# Symmetric slab waveguide: eigenvalue equation and single-mode condition

## Statement

**Premises and conventions.** A core of refractive index $n_1$ fills $|x|<d/2$. The same cladding, of index $n_2<n_1$, fills both half-spaces $|x|>d/2$. Both media are isotropic, nonmagnetic, lossless and free of sources, with $n_1,n_2>0$. The fields do not depend on $y$ and carry the factor $e^{i(\beta z-\omega t)}$, with vacuum wavelength $\lambda$ and $k_0=\omega/c=2\pi/\lambda$. A prime denotes $d/dx$. A guided mode is a nonzero field that decays for $|x|\to\infty$ and has $k_0n_2<\beta<k_0n_1$. TE modes have the electric field along $y$, and TM modes have the magnetic field along $y$.

Define the positive quantities

$$h=\sqrt{k_0^2n_1^2-\beta^2},\qquad p=\sqrt{\beta^2-k_0^2n_2^2},\qquad u=\frac{hd}{2},\qquad w=\frac{pd}{2},$$

$$V=k_0d\sqrt{n_1^2-n_2^2},\qquad \rho=\begin{cases}1 & \text{(TE)}\\ (n_1/n_2)^2 & \text{(TM)}\end{cases}$$

**Result.** The guided modes are the solutions with $u,w>0$ of

$$u=\frac{m\pi}{2}+\arctan\frac{\rho w}{u},\qquad u^2+w^2=\left(\frac V2\right)^2,\qquad m=0,1,2,\dots$$

In each polarization, mode $m$ exists if and only if $V>m\pi$, and it is then unique. The fundamental mode $m=0$ therefore has no cutoff. The slab guides one TE mode and one TM mode, and no others, if and only if

$$0<V\le\pi,\qquad\text{that is,}\qquad 0<d\le\frac{\lambda}{2\sqrt{n_1^2-n_2^2}}.$$

The five problems below prove this result and apply it.

## Problem 1: From Maxwell's equations to boundary conditions

Let $\psi=E_y$ for TE and $\psi=H_y$ for TM. Show that in each medium, with $n$ its index,

$$\psi''+(k_0^2n^2-\beta^2)\psi=0,$$

and that the core field of a guided mode satisfies

$$\psi'=-\rho p\,\psi\ \text{ at } x=\tfrac d2,\qquad \psi'=+\rho p\,\psi\ \text{ at } x=-\tfrac d2 .$$

**Solution.** Maxwell's curl equations are $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0n^2\mathbf E$. Here $\partial_y=0$ and $\partial_z=i\beta$.

For TE, the first equation gives

$$H_x=-\frac{\beta E_y}{\omega\mu_0},\qquad H_z=\frac{E_y'}{i\omega\mu_0}.$$

Inserting these into $i\beta H_x-H_z'=-i\omega\varepsilon_0n^2E_y$ and using $k_0^2=\omega^2\mu_0\varepsilon_0$ gives the stated equation for $E_y$.

For TM, the second curl equation gives

$$E_x=\frac{\beta H_y}{\omega\varepsilon_0n^2},\qquad E_z=\frac{iH_y'}{\omega\varepsilon_0n^2}.$$

Inserting these into $i\beta E_x-E_z'=i\omega\mu_0H_y$ gives the same equation for $H_y$.

Tangential field components are continuous at an interface without surface currents. For TE these are $E_y$ and $H_z$, so $\psi$ and $\psi'$ are continuous. For TM they are $H_y$ and $E_z$, so $\psi$ and $\psi'/n^2$ are continuous.

In the cladding $\psi''=p^2\psi$, and the decaying solution is proportional to $e^{-p|x|}$. On the cladding side of $x=d/2$ this means $\psi'=-p\psi$. Continuity turns this into $\psi'=-p\psi$ on the core side for TE, and into $\psi'=-(n_1/n_2)^2p\psi$ for TM. Both are $\psi'=-\rho p\psi$. At $x=-d/2$ the cladding slope is $+p\psi$, which reverses the sign.

## Problem 2: Even and odd modes

Show that every guided mode is either even or odd in $x$, and that the two families obey

$$\text{even: } u\tan u=\rho w,\qquad\qquad \text{odd: } -u\cot u=\rho w .$$

**Solution.** In the core $\psi''=-h^2\psi$, so $\psi=A\cos hx+B\sin hx$. At the two interfaces $hx=\pm u$, and the conditions of Problem 1 read

$$h(-A\sin u+B\cos u)=-\rho p(A\cos u+B\sin u),$$

$$h(A\sin u+B\cos u)=\rho p(A\cos u-B\sin u).$$

Half their difference and half their sum are

$$A\,(h\sin u-\rho p\cos u)=0,\qquad B\,(h\cos u+\rho p\sin u)=0 .$$

Suppose both brackets vanished. Multiplying the first by $\sin u$, the second by $\cos u$, and adding would give $h=0$, which contradicts $h>0$. Hence $A$ and $B$ cannot both differ from zero. They cannot both vanish either, because the cladding field would then vanish by continuity.

For an even mode, $B=0$ and $h\sin u=\rho p\cos u$. Here $\cos u\ne0$, since otherwise $\sin u$ would vanish too. Division by $\cos u$ and multiplication by $d/2$ give $u\tan u=\rho w$.

For an odd mode, $A=0$ and $h\cos u=-\rho p\sin u$. By the same argument $\sin u\neq0$, and $-u\cot u=\rho w$ follows.

## Problem 3: One equation for both families

Show that the two conditions of Problem 2 combine into

$$u=\frac{m\pi}{2}+\arctan\frac{\rho w}{u},\qquad m=0,1,2,\dots,$$

with even $m$ for even modes and odd $m$ for odd modes, and that $u^2+w^2=(V/2)^2$.

**Solution.** Set $\alpha=\arctan(\rho w/u)$ with the principal value. Since $u,w>0$, it satisfies $0<\alpha<\pi/2$.

The even condition is $\tan u=\tan\alpha$, so $u=\alpha+j\pi$ with integer $j$. A negative $j$ would make $u$ negative. Hence $j\ge0$ and $m=2j$.

Because $\tan(u-\pi/2)=-\cot u$, the odd condition is $\tan(u-\pi/2)=\tan\alpha$. Thus $u=\alpha+\pi/2+j\pi$. Again a negative $j$ would make $u$ negative, so $j\ge0$ and $m=2j+1$.

Each step can be reversed, so the single equation is equivalent to the two conditions. Finally, the definitions give $h^2+p^2=k_0^2(n_1^2-n_2^2)$. Multiplication by $d^2/4$ yields $u^2+w^2=(V/2)^2$.

## Problem 4: Cutoff and single-mode condition

Show that mode $m$ exists if and only if $V>m\pi$, and that it is unique. Deduce the single-mode condition. Show also that, for the same $m$, the TM mode has a smaller effective index $n_{\rm eff}=\beta/k_0$ than the TE mode.

**Solution.** The circle $u^2+w^2=(V/2)^2$ with $u,w>0$ is parametrized by one angle:

$$u=\frac V2\cos\theta,\qquad w=\frac V2\sin\theta,\qquad 0<\theta<\frac\pi2 .$$

Mode $m$ is then a zero of

$$F_m(\theta)=\frac V2\cos\theta-\frac{m\pi}{2}-\arctan(\rho\tan\theta).$$

Its derivative is

$$F_m'(\theta)=-\frac V2\sin\theta-\frac{\rho}{\cos^2\theta+\rho^2\sin^2\theta}<0 .$$

So $F_m$ decreases strictly. Its limits at the ends of the interval are

$$\lim_{\theta\to0}F_m=\frac{V-m\pi}{2},\qquad \lim_{\theta\to\pi/2}F_m=-\frac{(m+1)\pi}{2}<0 .$$

If $V>m\pi$, the intermediate value theorem gives a zero, and monotonicity makes it unique. If $V\le m\pi$, then $F_m<0$ on the whole open interval and there is no zero. At $V=m\pi$ the zero has moved to $\theta=0$, where $w=0$ and the cladding field no longer decays.

For $m=0$ the condition is $V>0$, which holds for every $d>0$. The mode $m=1$ is absent if and only if $V\le\pi$, and then all higher modes are absent as well. Since $\rho$ does not enter the cutoff, the same limit holds for TE and TM. Solving $V\le\pi$ for $d$ gives the thickness limit in the Statement.

The definition of $p$ and $w=(V/2)\sin\theta$ give

$$n_{\rm eff}^2=n_2^2+(n_1^2-n_2^2)\sin^2\theta .$$

For TM, $\rho>1$ makes $F_m$ smaller at every $\theta$ than for TE. Its zero therefore lies at a smaller $\theta$, and $n_{\rm eff}$ is smaller.

## Problem 5: A GaN core in AlGaN

A GaN layer between thick AlGaN claddings guides light of vacuum wavelength 405 nm. Model both materials as isotropic and lossless, with assumed indices $n_1=2.5$ for the core and $n_2=2.45$ for the cladding. Find the largest single-mode core thickness, and the guided modes for $d=300$ nm and $d=600$ nm.

**Solution.** The photon energy is $2\pi\hbar c/\lambda=3.06$ eV. It lies below the fundamental gap of wurtzite GaN, 3.44 eV at 300 K (compiled value, Wing 2021). One such photon alone does not supply the energy to lift an electron across this gap. The model sets all absorption to zero.

The assumed indices give $\sqrt{n_1^2-n_2^2}=0.4975$. The single-mode limit is therefore

$$d_{\max}=\frac{\lambda}{2\sqrt{n_1^2-n_2^2}}=407\ \text{nm}.$$

The thinner core lies below this limit. It has $V=2.315$, less than $\pi$, and guides one mode in each polarization. The thicker core has $V=4.631$, between $\pi$ and $2\pi$, and guides $m=0$ and $m=1$ in each polarization.

Up to $d_{\max}$ only the $m=0$ curve rises above the cladding index; the $m=1$ curve leaves it at $d_{\max}$, and the $m=2$ curve at twice that thickness. Plotted is the effective index of the TE modes against the core thickness $d$, with $\lambda=405$ nm, $n_1=2.5$ and $n_2=2.45$ held fixed. The flat part of a curve at $n_2$ only marks the range below cutoff, where that guided mode does not exist.

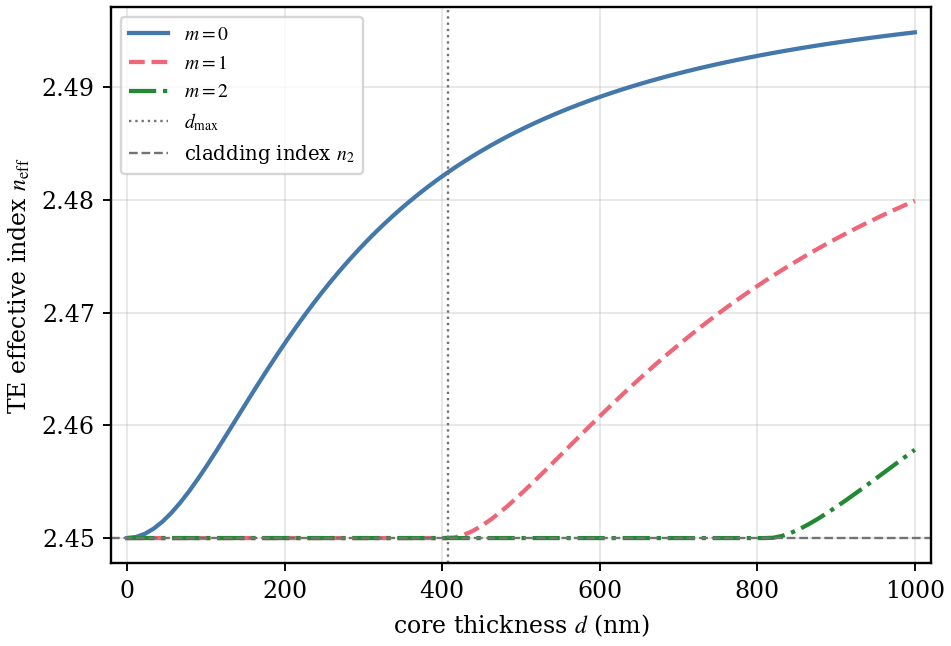

For TM, $\rho=(n_1/n_2)^2=1.0412$. Solving $F_m(\theta)=0$ numerically and inserting $\theta$ into the formulas of Problem 4 gives the following modes.

| $d$ (nm) | Mode | $\theta$ (rad) | $u$ | $w$ | $n_{\rm eff}$ |
|---|---|---|---|---|---|
| 300 | TE, $m=0$ | 0.8036 | 0.8036 | 0.8334 | 2.4760 |
| 300 | TM, $m=0$ | 0.7926 | 0.8127 | 0.8245 | 2.4755 |
| 600 | TE, $m=0$ | 1.084 | 1.084 | 2.046 | 2.4891 |
| 600 | TM, $m=0$ | 1.078 | 1.095 | 2.040 | 2.4889 |
| 600 | TE, $m=1$ | 0.4814 | 2.052 | 1.072 | 2.4608 |
| 600 | TM, $m=1$ | 0.4734 | 2.061 | 1.056 | 2.4605 |

Every effective index lies between $n_2$ and $n_1$, and in each TE/TM pair the TM value is the smaller one. The thickness limit and the table belong to the model with the assumed indices. Within it, a core no thicker than $d_{\max}$ guides the fundamental TE and TM modes and no others.